## Write error of a constant pulse with thermal noise

A perpendicular free layer is treated as a single macrospin with unit magnetization $\mathbf m$, volume $V$, saturation magnetization $M_s$ and anisotropy field $H_k$. Its energy is $E=\tfrac12\mu_0M_sH_kV(1-m_z^2)$. The layer starts near $+\hat{\mathbf z}$, and a constant spin torque drives it away from that pole. The write error rate (WER) is the probability that its angular amplitude is still below a cutoff $C$ when the pulse ends.

Let $\gamma>0$ be the gyromagnetic ratio in rad s$^{-1}$ T$^{-1}$, $\alpha$ the Gilbert damping, $T$ the temperature and $t$ the pulse length. Define

$$
\Delta=\frac{\mu_0M_sH_kV}{2k_BT},\qquad
\tau=\frac{\alpha\gamma\mu_0H_k\,t}{1+\alpha^2},
$$

and let $i$ be the drive divided by its zero-temperature instability threshold. For $i>1$ the linear theory gives

$$
\boxed{\;\mathrm{WER}=1-\exp\left\{-\frac{C^2\Delta\,(i-1)}{i\,e^{2(i-1)\tau}-1}\right\}\;}
$$

Two derivations follow. The first evolves a probability density by means of a Laplace transform. The second solves the stochastic equation of motion for individual trajectories.

### Common ground: the linear deterministic motion

Write $B_k=\mu_0H_k$ and let $B_s$ be the spin-torque amplitude in tesla. Without thermal noise, the Landau–Lifshitz–Gilbert equation is

$$
\dot{\mathbf m}=-\gamma\,\mathbf m\times B_km_z\hat{\mathbf z}
+\gamma B_s\,\mathbf m\times(\mathbf m\times\hat{\mathbf z})
+\alpha\,\mathbf m\times\dot{\mathbf m}.
$$

With this sign, $B_s>0$ pushes $\mathbf m$ away from $+\hat{\mathbf z}$. Near the pole $m_z=1$ to first order. Let $z=m_x+\mathrm j m_y$, with $\mathrm j^2=-1$. The transverse parts of the three terms are then

- precession: $\mathrm j\gamma B_kz$,
- spin torque: $\gamma B_sz$,
- damping: $\mathrm j\alpha\dot z$.

Hence $(1-\mathrm j\alpha)\dot z=\gamma(B_s+\mathrm jB_k)z$. Multiplication by $(1+\mathrm j\alpha)/(1+\alpha^2)$ gives

$$
\dot z=\frac{\gamma}{1+\alpha^2}\left[(B_s-\alpha B_k)+\mathrm j(B_k+\alpha B_s)\right]z .
$$

The real part changes sign at $B_s=\alpha B_k$, so the reduced drive is $i=B_s/(\alpha B_k)$. In the time variable $\tau$, the amplitude $\vartheta=|z|$ obeys

$$
\frac{d\vartheta}{d\tau}=a\vartheta,\qquad a=i-1,
$$

while the imaginary part rotates $z$ about the origin.

To first order $\vartheta$ equals the polar angle. The linear model extends this equation to all $\vartheta\ge0$ and reads $\vartheta$ as an angle up to the cutoff. The choice $C=\pi/2$ then places the cutoff at the equator.

Before the pulse the layer is in equilibrium at $T$. Near the pole $E/k_BT=\Delta\vartheta^2$, so the normalized initial density per unit area of the $z$ plane is

$$
\rho(\vartheta,0)=\frac{\Delta}{\pi}e^{-\Delta\vartheta^2},
\qquad \langle\vartheta^2\rangle_0=\frac1\Delta .
$$

## Derivation 1: Fokker–Planck equation and Laplace transform

### The equation for the density

The initial density has no azimuthal dependence. Rotation and isotropic diffusion preserve that symmetry, so the rotational flux has zero divergence. Conservation of probability leaves the radial equation

$$
\frac{\partial\rho}{\partial\tau}
=-\frac1\vartheta\frac{\partial}{\partial\vartheta}
\left[\vartheta\left(a\vartheta\rho-D\frac{\partial\rho}{\partial\vartheta}\right)\right].
$$

The diffusion constant $D$ follows from equilibrium. At zero drive $a=-1$, and the Boltzmann density $e^{-\Delta\vartheta^2}$ must carry no radial flux:

$$
-\vartheta\rho+2D\Delta\vartheta\rho=0
\quad\Longrightarrow\quad D=\frac1{2\Delta}.
$$

The thermal noise is taken to be unchanged by the drive, so this $D$ also applies during the pulse.

### Reduction to a first-order equation

Define the Laplace transform of the distribution of $\vartheta^2$,

$$
\varphi(\lambda,\tau)=\left\langle e^{-\lambda\vartheta^2}\right\rangle
=\int_0^\infty e^{-\lambda\vartheta^2}\rho\,2\pi\vartheta\,d\vartheta .
$$

Multiply the radial equation by $2\pi\vartheta e^{-\lambda\vartheta^2}$ and integrate by parts. The boundary terms vanish for a density that decays at infinity, and

$$
\frac{\partial\varphi}{\partial\tau}
=-2\lambda\int_0^\infty2\pi\vartheta^2e^{-\lambda\vartheta^2}
\left(a\vartheta\rho-D\frac{\partial\rho}{\partial\vartheta}\right)d\vartheta .
$$

A second integration by parts handles the diffusion term:

$$
\int_0^\infty2\pi\vartheta^2e^{-\lambda\vartheta^2}
\frac{\partial\rho}{\partial\vartheta}\,d\vartheta
=-2\varphi+2\lambda\left\langle\vartheta^2e^{-\lambda\vartheta^2}\right\rangle .
$$

Since $\langle\vartheta^2e^{-\lambda\vartheta^2}\rangle=-\partial\varphi/\partial\lambda$, inserting $D=1/(2\Delta)$ gives

$$
\frac{\partial\varphi}{\partial\tau}
=\left(2a\lambda-\frac{2\lambda^2}{\Delta}\right)\frac{\partial\varphi}{\partial\lambda}
-\frac{2\lambda}{\Delta}\varphi .
$$

### Solution along characteristics

The characteristic curves satisfy

$$
\frac{d\lambda}{d\tau}=-2a\lambda+\frac{2\lambda^2}{\Delta},
\qquad
\frac{d\ln\varphi}{d\tau}=-\frac{2\lambda}{\Delta}.
$$

For $q=1/\lambda$ the first equation becomes linear, $dq/d\tau=2aq-2/\Delta$. A curve that reaches $\lambda$ at time $\tau$ therefore started from $\lambda_0$ with

$$
\frac1{\lambda_0}=\frac{e^{-2a\tau}}{\lambda}+\frac{1-e^{-2a\tau}}{a\Delta}.
$$

The first characteristic equation also reads $2\lambda/\Delta=d\ln\lambda/d\tau+2a$. Substitution in the second shows that $\varphi\lambda e^{2a\tau}$ is constant along the curve:

$$
\varphi(\lambda,\tau)=\frac{\lambda_0}{\lambda}e^{-2a\tau}\varphi(\lambda_0,0).
$$

The initial density has $\varphi(\lambda_0,0)=1/(1+\lambda_0/\Delta)$. Thus

$$
\varphi(\lambda,\tau)
=\frac{e^{-2a\tau}}{\lambda\left(1/\lambda_0+1/\Delta\right)}
=\frac1{1+\lambda S(\tau)},
$$

where

$$
S(\tau)=\frac{e^{2a\tau}}{\Delta}+\frac{e^{2a\tau}-1}{a\Delta}
=\frac{i\,e^{2(i-1)\tau}-1}{\Delta(i-1)} .
$$

### The error probability

The function $1/(1+\lambda S)$ is the Laplace transform of the exponential density $e^{-u/S}/S$ on $u\ge0$. By uniqueness of the Laplace transform, this is the density of $u=\vartheta^2$. The error probability is

$$
\mathrm{WER}=\int_0^{C^2}\frac{e^{-u/S}}{S}\,du=1-e^{-C^2/S},
$$

and inserting $S$ yields the boxed formula.

## Derivation 2: stochastic trajectories

### The thermal field

Now add a Gaussian white thermal field $\mathbf b(t)$ to the effective field. The fluctuation–dissipation theorem for Gilbert damping fixes its strength:

$$
\langle b_k(t)b_l(t')\rangle
=\frac{2\alpha k_BT}{\gamma M_sV}\,\delta_{kl}\,\delta(t-t').
$$

With $b=b_x+\mathrm jb_y$, the term $-\gamma\,\mathbf m\times\mathbf b$ has the transverse part $-\mathrm j\gamma b$ at the pole. Products of $b$ and $z$ are dropped in the linear theory. The equation of motion becomes

$$
(1-\mathrm j\alpha)\dot z=\gamma(B_s+\mathrm jB_k)z-\mathrm j\gamma b .
$$

Solving for $\dot z$ gives

$$
\dot z=(g+\mathrm j\omega)z+\eta,\qquad
g=\frac{\gamma(B_s-\alpha B_k)}{1+\alpha^2},\qquad
\omega=\frac{\gamma(B_k+\alpha B_s)}{1+\alpha^2},
$$

with $\eta=-\mathrm j\gamma(1+\mathrm j\alpha)b/(1+\alpha^2)$. The squared modulus of the factor multiplying $b$ is $\gamma^2/(1+\alpha^2)$, and the two components of $b$ contribute equally. Therefore

$$
\langle\eta(t)\eta^*(t')\rangle=N\delta(t-t'),\qquad
N=\frac{4\alpha\gamma k_BT}{(1+\alpha^2)M_sV},
$$

and $\langle\eta(t)\eta(t')\rangle=0$. The noise factor does not depend on $z$, so the Itô and Stratonovich readings of this linear equation coincide.

### Mean square amplitude

An integrating factor gives the trajectory

$$
z(t)=e^{(g+\mathrm j\omega)t}z(0)
+\int_0^te^{(g+\mathrm j\omega)(t-s)}\eta(s)\,ds .
$$

The initial value is independent of the later noise. The cross terms average to zero, and the phase factors cancel in the squared modulus:

$$
\langle|z(t)|^2\rangle
=\frac{e^{2gt}}{\Delta}+N\int_0^te^{2g(t-s)}\,ds
=\frac{e^{2gt}}{\Delta}+\frac{N}{2g}\left(e^{2gt}-1\right).
$$

From the definitions, $gt=(i-1)\tau$ and $Nt=2\tau/\Delta$, so $N/(2g)=1/[\Delta(i-1)]$. Consequently

$$
\langle|z|^2\rangle
=\frac{i\,e^{2(i-1)\tau}-1}{\Delta(i-1)} .
$$

### From the variance to the error

The trajectory is a linear combination of Gaussian variables, so $z(t)$ is Gaussian with zero mean. The initial distribution has $\langle z(0)^2\rangle=0$, and so does the noise contribution. Hence $\langle z(t)^2\rangle=0$: the two components are uncorrelated with equal variances. With $\sigma^2=\langle|z|^2\rangle$, the density in the plane is $e^{-|z|^2/\sigma^2}/(\pi\sigma^2)$, and

$$
\mathrm{WER}=\int_0^C\frac{2r}{\sigma^2}e^{-r^2/\sigma^2}\,dr
=1-e^{-C^2/\sigma^2}.
$$

Inserting $\sigma^2$ again gives the boxed formula.

## Limits and the part played by pulse noise

At $\tau=0$ the formula reduces to $1-e^{-C^2\Delta}$, the equilibrium probability inside the cutoff. As $i\to1^+$ at fixed $\tau$, the mean square tends to $(1+2\tau)/\Delta$, which is linear diffusive growth.

If noise acted before the pulse but not during it, the mean square would be $e^{2(i-1)\tau}/\Delta$. Write $\mathrm{WER}=1-e^{-X}$, and let $X_0$ be the exponent without pulse noise. Then

$$
\frac{X}{X_0}=\frac{i-1}{i-e^{-2(i-1)\tau}}<1,\qquad \tau>0 .
$$

Noise during the pulse therefore lowers the error in this model. For long pulses the ratio tends to $(i-1)/i$.

## A hot cell with reduced anisotropy field

Consider a model cell at 125 °C, or 398 K, and compare it with the same cell at 25 °C. The following parameters are assumed: diameter 40 nm, thickness 1.5 nm, $M_s=$ 10⁶ A/m, $\alpha=$ 0.01 and $g$-factor 2, with $\gamma=g\mu_B/\hbar$. The assumed $\mu_0H_k$ is 0.3 T in the cooler cell and 0.2 T in the hot cell. All other assumed parameters are kept equal at the two temperatures.

The pulse lasts 10 ns and $C=\pi/2$. An assumed spin-torque amplitude $B_s=$ 0.006 T is applied to both cells. A third case lowers $B_s$ in the hot cell to 0.00400 T, so that its $i$ equals that of the cooler cell.

| Case | $\Delta$ | $i$ | $\tau$ | WER |
|---|---:|---:|---:|---:|
| Cooler cell | 68.7 | 2 | 5.28 | 0.00221 |
| Hot cell, same $B_s$ | 34.3 | 3 | 3.52 | 4.38 × 10⁻⁵ |
| Hot cell, same $i$ | 34.3 | 2 | 3.52 | 0.0366 |

At equal $B_s$ the hot cell has the lower error, and the model explains the direction. In

$$
\langle|z|^2\rangle=\frac{e^{2gt}}{\Delta}+N\int_0^te^{2gs}\,ds,
$$

a smaller $H_k$ raises both $g$ and $1/\Delta$ and leaves $N$ unchanged. A higher $T$ raises $1/\Delta$ and $N$. Each change increases the mean square amplitude and so lowers the error at fixed $B_s$, $\alpha$, $M_s$, $V$ and $t$.

At equal $i$ the comparison is different. The growth exponent $2(i-1)\tau$ is then proportional to $H_k$, and the hot cell has the higher error in the table. A comparison between temperatures must therefore state whether $B_s$ or $i$ is held fixed.

The comparison at equal $B_s$ and at equal $i$ is plotted here as the WER against pulse length, with $C=\pi/2$ and the cell parameters of the table held fixed. The spin-torque amplitude is 0.006 T in the cooler cell and in the hot cell at the same $B_s$, and 0.00400 T in the hot cell at the same $i$. For long pulses the error falls fastest in the hot cell at the same $B_s$ and slowest in the hot cell at the same $i$, with the cooler cell between them.

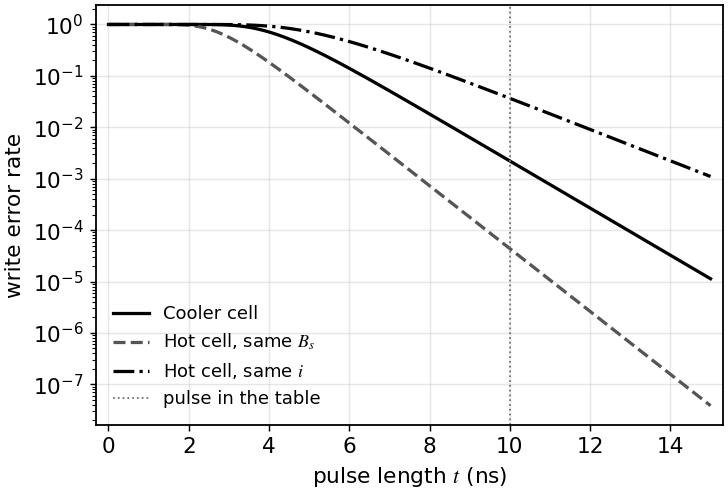

For a target error $w<1-e^{-C^2\Delta}$, inversion of the boxed formula gives the pulse length

$$
t_w=\frac{1+\alpha^2}{2\alpha\gamma\mu_0H_k(i-1)}
\ln\left\{\frac1i\left[1+\frac{C^2\Delta(i-1)}{-\ln(1-w)}\right]\right\}.
$$

For the hot cell at the original $B_s$ and a target $w=$ 10⁻⁶, this is 12.7 ns.

## What each route assumes

Both routes use these premises:

- The free layer is a macrospin with uniaxial perpendicular anisotropy, and the spin polarization lies along the same axis.
- The linear equation near the pole is extended to the cutoff $C$.
- The drive, temperature and material parameters are constant during the pulse, with $i>1$.
- The initial state is the harmonic Boltzmann distribution at the temperature of the pulse.
- The outcome is decided by the amplitude at the end of the pulse. The cutoff is not an absorbing boundary, and motion after the pulse is not included.

**Derivation 1** further assumes a conserved density with isotropic, amplitude-independent diffusion. It obtains the diffusion constant from the stationarity of the Boltzmann distribution at zero drive and carries that constant over to the driven layer. It needs rotational symmetry and decay at infinity. It does not presuppose a Gaussian density during the pulse, because the transform determines the distribution.

**Derivation 2** further assumes a Gaussian white thermal field, independent of the initial state, with the strength set by the fluctuation–dissipation theorem. It carries that strength over to the driven layer. Gaussian statistics follow from the linearity of the trajectory in the initial value and the noise. No equation for the probability density is needed.